# Aliasing and the exact grid for plane-wave products

## Setting and conventions

- Cubic cell: $a=$ 10.26 bohr, $E_\text{cut}=$ 20 Ry, $g=2\pi/a$.
- Cutoff: $\hbar^2G_\text{max}^2/2m_e=E_\text{cut}$, so $G_\text{max}=$ 4.47 bohr⁻¹. Along one axis the orbital indices obey $|k|\le Q=\lfloor G_\text{max}/g\rfloor=$ 7.
- Fourier series $f(x)=\sum_k c_k e^{ikgx}$; grid points $x_j=ja/N$, $j=0,\dots,N-1$; spacing $h=a/N$.
- Grid coefficient: $c_k^\text{grid}=\frac1N\sum_j f(x_j)e^{-ikgx_j}$.
- Grid used: $N=$ 30 per axis. Its spacing, 0.342 bohr, lies below $\pi/(2G_\text{max})=$ 0.351 bohr.

**Model density.** Take 16 doubly occupied orbitals

$$\phi_{n_yn_z}\propto e^{ig(-2x+n_yy+n_zz)}\left(1+b\,e^{4igx}\right),\qquad n_y,n_z\in\{-1,0,1,2\},$$

with an assumed $b=$ 0.5. They are orthogonal and lie inside the cutoff sphere. Their $N_e=$ 32 electrons give

$$\rho(x)=\frac{\bar n}{1+b^2}\left(1+b^2+2b\cos 4gx\right),\qquad \bar n=\frac{N_e}{a^3}.$$

The potential is local-density exchange without spin polarisation, in Hartree atomic units: $v(x)=-(3\rho/\pi)^{1/3}$. Correlation is left out. All energies below belong to this model.

**Question.** What is the grid matrix element of $v$ between the plane waves $e^{7igx}$ and $e^{-7igx}$, and how far is it from the true one?

## Wrong attempt (the conclusion is false)

1. The orbitals have $|k|\le Q$, so $\rho$ has $|k|\le 2Q$.
2. $v$ at a point depends on $\rho$ at that point alone, so $v$ also has $|k|\le 2Q$.
3. The grid has $N\ge 4Q+1$, so it returns every coefficient of $v$ unchanged.
4. The matrix element is $c_{14}$. Since $v$ has period $a/4$, its orders are multiples of four, and $c_{14}=0$.

*Wrong answer:* the grid element is zero, and so is the grid error.

## Symptom

Summing the 30 samples directly gives

$$c_{14}^\text{grid}=\frac1N\sum_j v(x_j)e^{-14igx_j},$$

which equals 18.5 meV, not zero.

A second check: move the density by $h/2$. A potential with $|k|\le 2Q$ would change its coefficient by the phase $e^{-ikgh/2}$ alone. Here $c_{14}^\text{grid}$ acquires this phase and an extra factor $-1$. The result depends on where the density sits between grid points.

## Faulty line

Line 2. Suppose $v$ had a highest order $d$. Then $v^3$ would have highest order $3d$, because its leading coefficient is the cube of a nonzero number. But $v^3\propto\rho$, whose highest order is four, and $3d=4$ has no integer solution. So $v$ has infinitely many orders.

Line 4 is right about the true coefficient. It fails for the grid coefficient, because line 3 rests on line 2.

## Mended derivation

**Folding.** On the grid $e^{i(k+mN)gx_j}=e^{ikgx_j}$ for integer $m$. For an absolutely summable Fourier series,

$$c_k^\text{grid}=\sum_{m=-\infty}^{\infty}c_{k+mN}.$$

**What the grid does exactly.** Let $|k|,|q|\le Q$. Multiplying $V\psi$ on the grid and projecting back gives

$$(V\psi)_k^\text{grid}=\sum_{|q|\le Q}V_{k-q}^\text{grid}\,\psi_q,\qquad |k-q|\le 2Q.$$

Folded terms have order at least $N-2Q$. Therefore:

- If $V$ has $|k|\le2Q$, then $N\ge4Q+1$ makes the projected $V\psi$ exact. The same $N$ returns all coefficients of $\rho$.
- The strict condition $h<\pi/(2G_\text{max})$ gives $N>4G_\text{max}/g\ge4Q$, so it suffices. At $N=4Q$ the orders $2Q$ and $-2Q$ coincide.
- The density cutoff is $4E_\text{cut}=$ 80 Ry, because energy goes as $G^2$.
- As $h\to\pi/(2G_\text{max})$, the reciprocal-space cube has edge $4G_\text{max}$. The orbital sphere fills $\frac{4\pi}{3}G_\text{max}^3/(4G_\text{max})^3=\pi/48$ of it, or 6.54 %.
- If both factors have $|k|\le Q$ and the product is projected to $|k|\le Q$, the condition is $N-Q\ge2Q+1$, so $N\ge3Q+1=$ 22. This is the 3/2 rule.

**Orders of the exchange potential.** With $z=e^{4igx}$,

$$v=-A\,(1+bz)^{1/3}(1+b/z)^{1/3},\qquad A=\left[\frac{3\bar n}{\pi(1+b^2)}\right]^{1/3},$$

where $A=$ 7.70 eV. Both binomial series converge for $0<b<1$. Collecting the power $z^j$, $j\ge0$:

$$v_{\pm4j}=-A\beta_j,\qquad \beta_j=\sum_{n=0}^\infty\binom{1/3}{n}\binom{1/3}{n+j}b^{2n+j}.$$

All other coefficients vanish.

**The element asked for.** For $N=$ 30, $14+mN$ is a multiple of four when $m$ is odd, and not when $m$ is even. The terms $m=-1,1,-3,\dots$ have orders -16, 44, -76 and so on, so

$$c_{14}^\text{grid}=-A\left(\beta_4+\beta_{11}+\beta_{19}+\dots\right).$$

This reproduces the direct sum, 18.5 meV. Since every $m$ is odd, a shift by $h/2$ brings the factor $(-1)^m=-1$ seen above.

## Size of the error

The true coefficients in this table are all zero. The grid values are pure aliasing.

| Coefficient | Lowest folded order | Grid value (meV) |
|---|---|---|
| $c_2$ | $v_{-28}$ | −0.617 |
| $c_6$ | $v_{-24}$ | 2.43 |
| $c_{10}$ | $v_{-20}$ | −6.67 |
| $c_{14}$ | $v_{-16}$ | 18.5 |

The waves $e^{\pm7igx}$ have equal kinetic energy. In the space of these two waves, the false coupling splits them by $2|c_{14}^\text{grid}|=$ 36.9 meV; the true splitting there is zero.

**A vanishing symptom is no cure.** With $N=$ 32 points, $14+mN$ is never a multiple of four, and $c_{14}^\text{grid}=0$. But order -20 now folds onto $k=12$, where the true coefficient is $-A\beta_3$. The error there is −6.80 meV.

**Repair.**

1. Evaluate $\rho$ from its coefficients on a finer grid with $N'$ points.
2. Form $v$ there and keep its coefficients with $|k|\le2Q$. The projected product uses no others.
3. Multiply by $\psi$ on the grid with $N\ge4Q+1$. This step is exact.

What remains is the error of step 2, $\sum_{m\ne0}v_{k+mN'}$. For $N'=$ 60 the lowest order folded into $|k|\le2Q$ is 48, at $k=\pm12$. The error of that coefficient is 0.0159 meV.

How well does the finer grid hold up when the density is modulated more or less strongly? The plot shows the magnitudes of the errors in $c_{14}$ for $N=$ 30 and in $c_{12}$ for $N=$ 32 and $N'=$ 60 against $b$, with the cell and the number of electrons held fixed. All three errors grow with $b$; the one on the finest grid stays the smallest, but its advantage shrinks as the modulation gets stronger.

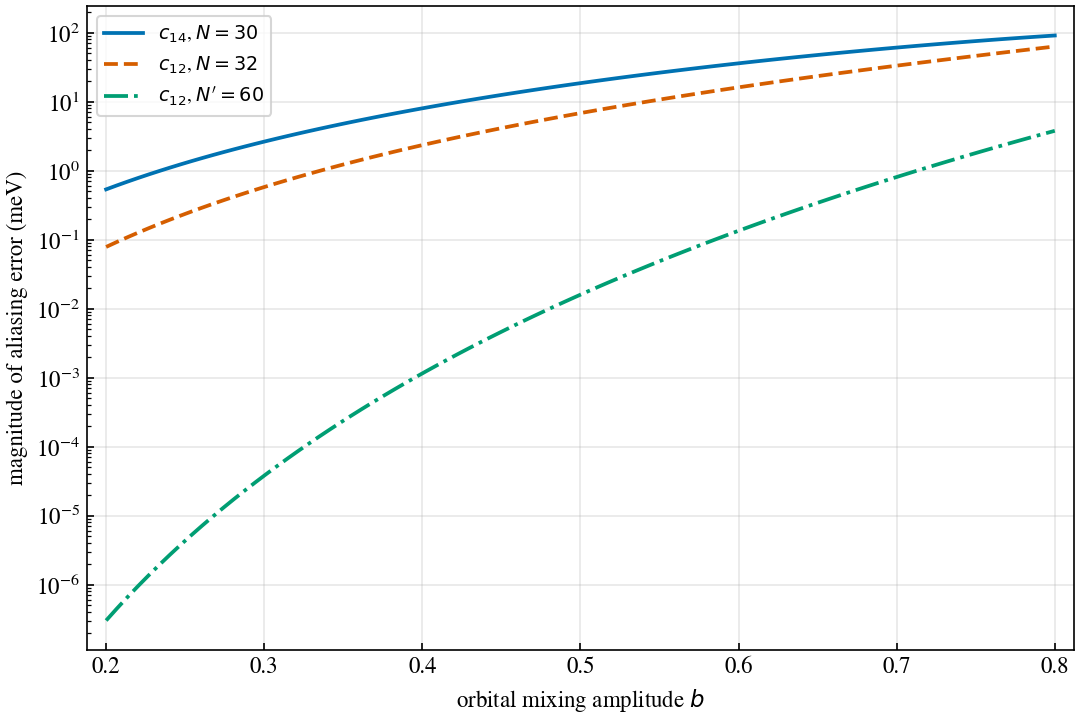

**Corrected answer:** the true element is zero, the element on the original grid is 18.5 meV, and the whole of it is aliasing error.